\section{Anomalous dimension of the spin in the Bose--Fermi Kondo model}

\subsection{Model, conventions and result}

Extended dynamical mean-field theory (EDMFT) maps a Kondo lattice with intersite exchange onto one impurity spin with two baths. The fermionic bath carries the Kondo coupling. The bosonic bath represents the fluctuating exchange field of the other sites. Self-consistency requires the impurity correlators to equal the local lattice correlators. This page treats the impurity part of the loop for a model heavy-fermion lattice, with the low-frequency exponent of the bosonic bath as a given quantity.

Units are $\hbar=k_B=1$. The impurity Hamiltonian is
\begin{equation}
H=H_c+J\,\mathbf S\cdot\mathbf s
+\sum_{k,a}\omega_k a^\dagger_{ka}a_{ka}
+\sum_{k,a}g_kS^a x_{ka},\qquad x_{ka}=a_{ka}+a^\dagger_{ka}.
\end{equation}
Here $\mathbf S$ is a spin 1/2, $a=x,y,z$, and $\mathbf s=\frac12c^\dagger\boldsymbol\sigma c$ is the conduction-electron spin at the impurity. $H_c$ describes free electrons in a particle-hole symmetric band with density of states $\rho$ per spin at the Fermi level. The bosonic bath has the spectrum
\begin{equation}
\mathcal B(\omega)=\pi\sum_kg_k^2\,\delta(\omega-\omega_k)=K\omega^{1-\epsilon},
\qquad 0<\epsilon<1,
\end{equation}
below a cutoff. At zero temperature and at times long compared with the inverse cutoff, the field $\phi^a=\sum_kg_kx_{ka}$ of the free bath therefore has the correlator
\begin{equation}
D(\tau)=\frac1\pi\int_0^\infty d\omega\,\mathcal B(\omega)e^{-\omega\tau}
=\frac{b}{\tau^{2-\epsilon}},\qquad b=\frac{K\,\Gamma(2-\epsilon)}{\pi}.
\end{equation}

The local susceptibility per spin component is $\chi(\tau)=\langle T_\tau S^z(\tau)S^z(0)\rangle$. Its exponent $\eta$ is defined by $\chi(\tau)\propto\tau^{-\eta}$ at the critical point, so $S$ has scaling dimension $\eta/2$. The result is
\begin{equation}
\eta=\epsilon,\qquad \chi(\tau)\propto\tau^{-\epsilon},\qquad
\chi_{\rm loc}(T)\propto T^{\epsilon-1}.
\end{equation}
The first route obtains $\eta$ from the renormalisation group. The second uses linear response and energy absorption.

\subsection{Route 1: renormalisation with a non-local bath}

\paragraph{Coarse-graining.} Expand the partition function in both couplings and keep vertices at least $\tau_0$ apart. Raise $\tau_0$ to $\tau_0(1+dl)$ and absorb the removed configurations into the couplings. The dimensionless couplings are
\begin{equation}
j=\rho J,\qquad g^2=b\,\tau_0^{\epsilon}.
\end{equation}

\paragraph{Two Kondo vertices.} For $\tau_1>\tau_2$, one contraction of the conduction operators has magnitude $\rho/(\tau_1-\tau_2)$. The particle and hole contractions together give
\begin{equation}
s^a(\tau_1)s^b(\tau_2)\to\frac{\rho}{\tau_1-\tau_2}\,
\tfrac14c^\dagger[\sigma^a,\sigma^b]c
=\frac{\rho}{\tau_1-\tau_2}\,i\epsilon_{abc}s^c .
\end{equation}
The spin factor obeys $\sum_{ab}S^aS^b\,i\epsilon_{abc}=-S^c$. The shell has width $\tau_0\,dl$, so the second-order term is $-J^2\rho\,dl\int d\tau\,\mathbf S\cdot\mathbf s$. Comparison with the first-order term $-J\int d\tau\,\mathbf S\cdot\mathbf s$ gives $dJ=\rho J^2dl$.

\paragraph{A boson line across a spin operator.} A boson line of length $\tau_0$ with no vertex inside contributes $\sum_aS^aS^a=3/4$, which shifts the energy. If the line encloses an operator $S^b$, it contributes
\begin{equation}
\sum_aS^aS^bS^a=-\tfrac14S^b .
\end{equation}
After the energy shift $\frac34S^b$ is subtracted, $-S^b$ remains. A line of length $s$ can enclose a given time in a range of positions of length $s$. The weight of the shell is therefore $s\,D(s)\,ds=b\tau_0^\epsilon dl=g^2dl$, and
\begin{equation}
S^b\to(1-g^2dl)\,S^b .
\end{equation}

\paragraph{Leading-order flow.} The Kondo vertex contains one spin operator and loses the fraction $g^2dl$. A boson line ends on two spin operators and loses $2g^2dl$, while $\tau_0^\epsilon$ gains the fraction $\epsilon\,dl$. Hence
\begin{equation}
\frac{dj}{dl}=j\,(j-g^2),\qquad
\frac{dg}{dl}=g\left(\frac\epsilon2-g^2\right).
\end{equation}
With $j$ and $g^2$ both of order $\epsilon$, these equations hold to leading order in $\epsilon$. They have the fixed point
\begin{equation}
j_*=g_*^2=\frac\epsilon2 .
\end{equation}
On the line $g=g_*$, a coupling $j<j_*$ flows to zero and a coupling $j>j_*$ grows. The fixed point thus separates destroyed from developing Kondo screening. The derivative matrix of the flow in the variables $(j,g)$ is triangular there, with diagonal entries
\begin{equation}
2j_*-g_*^2=\frac\epsilon2,\qquad \frac\epsilon2-3g_*^2=-\epsilon .
\end{equation}
The positive entry gives $1/\nu=\epsilon/2$ to leading order. A deviation $\delta j$ grows as $e^{l/\nu}$ and is of order one at the energy scale $T^*\propto|\delta j|^{\nu}$.

\paragraph{All orders.} Beyond leading order, write the dressing of the spin operator as $S\to(1-\gamma\,dl)S$ with an unknown function $\gamma(j,g)$. Short-time configurations produce operators that are local in time. They can dress the two ends of a long boson line, but they leave the function $D(\tau)$ between the ends unchanged: the bath is harmonic, and $\tau^{-(2-\epsilon)}$ is non-analytic in frequency. The amplitude of this tail therefore changes through its two ends, and
\begin{equation}
\frac{dg}{dl}=g\left[\frac\epsilon2-\gamma(j,g)\right].
\end{equation}
A fixed point with $g_*\neq0$ requires
\begin{equation}
\gamma(j_*,g_*)=\frac\epsilon2 .
\end{equation}
The value of $g_*$ depends on all higher orders, but this condition on $\gamma$ does not.

The spins in $\chi(\tau)$ are dressed by the same factor. Running the flow to $l=\ln(\tau/\tau_0)$ leaves a correlator at the cutoff separation, which is a constant at the fixed point:
\begin{equation}
\chi(\tau)\propto\exp\left[-2\int_0^{\ln(\tau/\tau_0)}\gamma\,dl\right]
=\left(\frac{\tau_0}{\tau}\right)^{\epsilon}.
\end{equation}
This is $\eta=\epsilon$. The step did not use $j_*\neq0$, so the fixed point with $j=0$ and $g_*\neq0$ has the same exponent.

\subsection{Route 2: a bound from energy absorption}

This route uses no expansion in $j$, $g$ or $\epsilon$. Take a finite number of bath modes in a spin-rotation invariant thermal state. Consider one spin component and drop its index. All quantities below are linear-response amplitudes at a complex frequency $z$ with ${\rm Re}\,z>0$ and ${\rm Im}\,z>0$. A field $h$ enters as $-hS$, and $\langle S\rangle=\chi(z)h$.

\paragraph{Response of the bath.} Drive the modes with the term $-\sum_kf_kx_k$. The Heisenberg equations give
\begin{equation}
\langle x_k\rangle=D_k\left(f_k-g_k\langle S\rangle\right),\qquad
D_k=\frac{2\omega_k}{\omega_k^2-z^2}.
\end{equation}
A driven oscillator equals an undriven one displaced by the classical motion $D_kf_k$. This displacement acts on the spin as the field $h=-\sum_kg_kD_kf_k$. Therefore
\begin{equation}
\langle S\rangle=-\chi\sum_kg_kD_kf_k,\qquad
\langle x_k\rangle=\sum_{k'}G_{kk'}f_{k'},
\end{equation}
\begin{equation}
G_{kk'}=D_k\delta_{kk'}+D_kg_k\,\chi\,g_{k'}D_{k'} .
\end{equation}

\paragraph{Positivity.} Let $A=\sum_kv_kx_k$ with real $v_k$, and let $p_m$ be the thermal weights. The Kubo formula reads
\begin{equation}
\sum_{kk'}v_kG_{kk'}v_{k'}=\sum_{E_n>E_m}(p_m-p_n)|A_{nm}|^2
\frac{2(E_n-E_m)}{(E_n-E_m)^2-z^2}.
\end{equation}
Since $p_m\ge p_n$ and ${\rm Im}\,z^2>0$, its imaginary part is not negative. The matrix $G$ is symmetric, so the cross terms between the real and imaginary parts of a complex $f$ cancel, and ${\rm Im}\sum f_k^*G_{kk'}f_{k'}\ge0$. This states that a thermal system absorbs energy from a drive.

\paragraph{Prescribed displacements.} Choose the forces so that the amplitudes $\langle x_k\rangle=X_k$ are real. Positivity then reads ${\rm Im}\sum_kX_kf_k\le0$. Define
\begin{equation}
X=\sum_kg_kX_k,\qquad \Delta(z)=\sum_kg_k^2D_k,\qquad M(z)=\frac1{\chi(z)}+\Delta(z).
\end{equation}
From $D_kf_k=X_k+D_kg_k\langle S\rangle$ follows $\langle S\rangle=-\chi(X+\Delta\langle S\rangle)$, hence $\langle S\rangle=-X/M$. The forces satisfy
\begin{equation}
\sum_kX_kf_k=\sum_k\frac{\omega_k^2-z^2}{2\omega_k}X_k^2-\frac{X^2}{M}.
\end{equation}
With $X_k=\omega_kg_k$, positivity becomes
\begin{equation}
{\rm Im}\frac1{M(z)}\ge-\frac{{\rm Im}\,z^2}{2\sum_k\omega_kg_k^2}.
\end{equation}
The sum in the denominator is finite for a bath with a cutoff. Let the modes become dense first, and then let $z\to\omega+i0$. The right-hand side vanishes, so ${\rm Im}\,M\le0$. With ${\rm Im}\,\Delta(\omega+i0)=\mathcal B(\omega)$ this is
\begin{equation}
{\rm Im}\,\chi(\omega)\ge\mathcal B(\omega)\,|\chi(\omega)|^2
\qquad\Rightarrow\qquad
\mathcal B(\omega)\,|\chi(\omega)|\le1 .
\end{equation}

\paragraph{The exponent.} The matrix $G$ shows that $g_k\chi g_{k'}$ scatters bath modes into each other. Multiplied by the density of modes, the scattering strength is the dimensionless quantity $\mathcal B|\chi|$. At the critical point and $T=0$, a divergent susceptibility $|\chi|\propto\omega^{\eta-1}$ gives
\begin{equation}
\mathcal B(\omega)\,|\chi(\omega)|\propto\omega^{\eta-\epsilon}.
\end{equation}
There are three cases.
\begin{itemize}
\item For $\eta<\epsilon$ the strength diverges as $\omega\to0$. The bound excludes this.
\item For $\eta>\epsilon$ the strength vanishes as $\omega\to0$, and the bosonic bath decouples. The same holds if $\chi$ stays finite or diverges logarithmically.
\item For $\eta=\epsilon$ the strength is a constant.
\end{itemize}
A critical point at which the bosonic bath stays coupled therefore has $\eta=\epsilon$.

\paragraph{Imaginary time.} The susceptibility is analytic in the upper half plane and real on the imaginary axis. With $A>0$,
\begin{equation}
\chi(\omega+i0)=A(-i\omega)^{-(1-\epsilon)},\qquad
{\rm Im}\,\chi=A\cos\left(\frac{\pi\epsilon}2\right)\omega^{-(1-\epsilon)} .
\end{equation}
The spectral representation then gives
\begin{equation}
\chi(\tau)=\frac1\pi\int_0^\infty d\omega\,{\rm Im}\,\chi(\omega)\,e^{-\omega\tau}
=\frac{C}{\tau^\epsilon},\qquad
C=\frac{A}{\pi}\cos\left(\frac{\pi\epsilon}2\right)\Gamma(\epsilon).
\end{equation}
The first form of the bound also limits the amplitude: $AK\le\cos(\pi\epsilon/2)$.

\subsection{Temperature and $\omega/T$ scaling}

Let temperature be the sole low-energy scale at the critical coupling. Then
\begin{equation}
\chi(\tau,T)=T^\epsilon\,\Phi(\tau T),\qquad \Phi(u)\to Cu^{-\epsilon}\quad(u\to0).
\end{equation}
Integration over one period gives the static susceptibility
\begin{equation}
\chi_{\rm loc}(T)=\int_0^{1/T}d\tau\,\chi(\tau,T)=T^{\epsilon-1}\int_0^1du\,\Phi(u).
\end{equation}
The integral converges at $u=0$ because $\epsilon<1$, and at $u=1$ because $\Phi(1-u)=\Phi(u)$. The Fourier transform, continued to real frequency, has the form
\begin{equation}
\chi(\omega,T)=T^{-(1-\epsilon)}\,Y\left(\frac{\omega}{T}\right).
\end{equation}
Curves of $T^{1-\epsilon}\chi$ against $\omega/T$ coincide for all temperatures in the scaling regime.

\subsection{Where the two routes meet}

Route 2 needs a non-zero scattering strength, and Route 1 supplies its value for small $\epsilon$. Combining the expressions for $b$ and $C$ with $\Gamma(\epsilon)\Gamma(1-\epsilon)=\pi/\sin\pi\epsilon$ gives
\begin{equation}
AK=\frac{2\pi\sin(\pi\epsilon/2)}{1-\epsilon}\;bC .
\end{equation}
At leading order $b=g_*^2\tau_0^{-\epsilon}$ and $C=\frac14\tau_0^{\epsilon}$, because $(S^z)^2=1/4$. Thus $bC=\epsilon/8$ and
\begin{equation}
AK=\frac{\pi^2\epsilon^2}{8}+O(\epsilon^3).
\end{equation}
The strength is non-zero and, for small $\epsilon$, lies below the limit $\cos(\pi\epsilon/2)$.

The comparison of the leading-order $AK$ from Route 1 with the limit from Route 2 is plotted against the bath exponent $\epsilon$. The leading term rises while the limit falls, and they cross at $\epsilon=$ 0.65. Beyond the crossing the leading term exceeds the limit, so it cannot be the full value of $AK$ there.

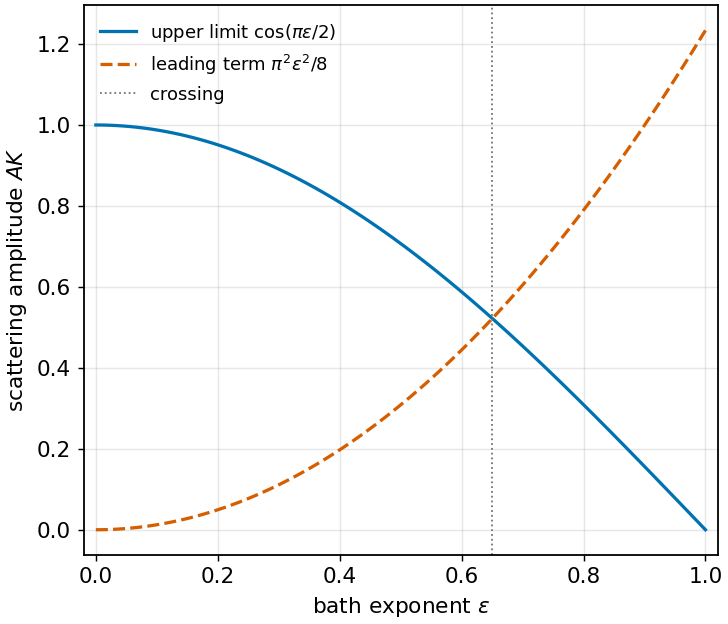

\subsection{Worked numbers}

Take a model bath with an assumed exponent $\epsilon=$ 0.5, and let both temperatures below lie in the scaling regime.
\begin{itemize}
\item The leading-order flow gives $g_*^2=j_*=$ 0.250 and $\nu=$ 4.
\item Cooling from 1 K to 0.1 K multiplies the critical part of $\chi_{\rm loc}$ by 3.16.
\item A point of the spectrum at 0.1 K corresponds to a point at 1 K with 10 times the frequency. The susceptibility there is smaller by the same factor 3.16.
\item At $T=0$ the phase of $\chi(\omega)$ is $\pi(1-\epsilon)/2$, or 45 degrees at every frequency in the scaling regime.
\item The bound allows $AK$ up to 0.707. The leading term $\pi^2\epsilon^2/8$, evaluated at this $\epsilon$, is 0.308.
\end{itemize}
The exponent of $\chi_{\rm loc}$ follows from $\eta=\epsilon$. The values of $g_*^2$, $j_*$, $\nu$ and the last entry are leading-order values.

\subsection{What each route assumes}

\paragraph{Route 1.}
\begin{itemize}
\item The bath is harmonic and couples linearly to the spin, with a correlator $\tau^{-(2-\epsilon)}$ at long times.
\item Coarse-graining generates local operators, and $S$ is the leading operator with its symmetry.
\item A critical fixed point with finite $g_*\neq0$ exists. The flow equations establish it to leading order in $\epsilon$; at larger $\epsilon$ its existence is a premise.
\end{itemize}

\paragraph{Route 2.}
\begin{itemize}
\item The bath is harmonic and couples linearly to the spin, and the thermal state is invariant under spin rotations. The bound needs no further premise about the fermions or the size of the couplings.
\item The critical susceptibility follows a power law at low frequency.
\item The scattering of bosons by the impurity does not vanish as $\omega\to0$. This plays the part of $g_*\neq0$ in Route 1.
\end{itemize}

\paragraph{Both routes.} The exponent $\epsilon$ is given and satisfies $0<\epsilon<1$. The temperature laws add the premise that $T$ is the sole low-energy scale. In an EDMFT calculation the self-consistency condition determines $\epsilon$; the relation $\eta=\epsilon$ then applies to the bath so obtained, if it has the assumed power law.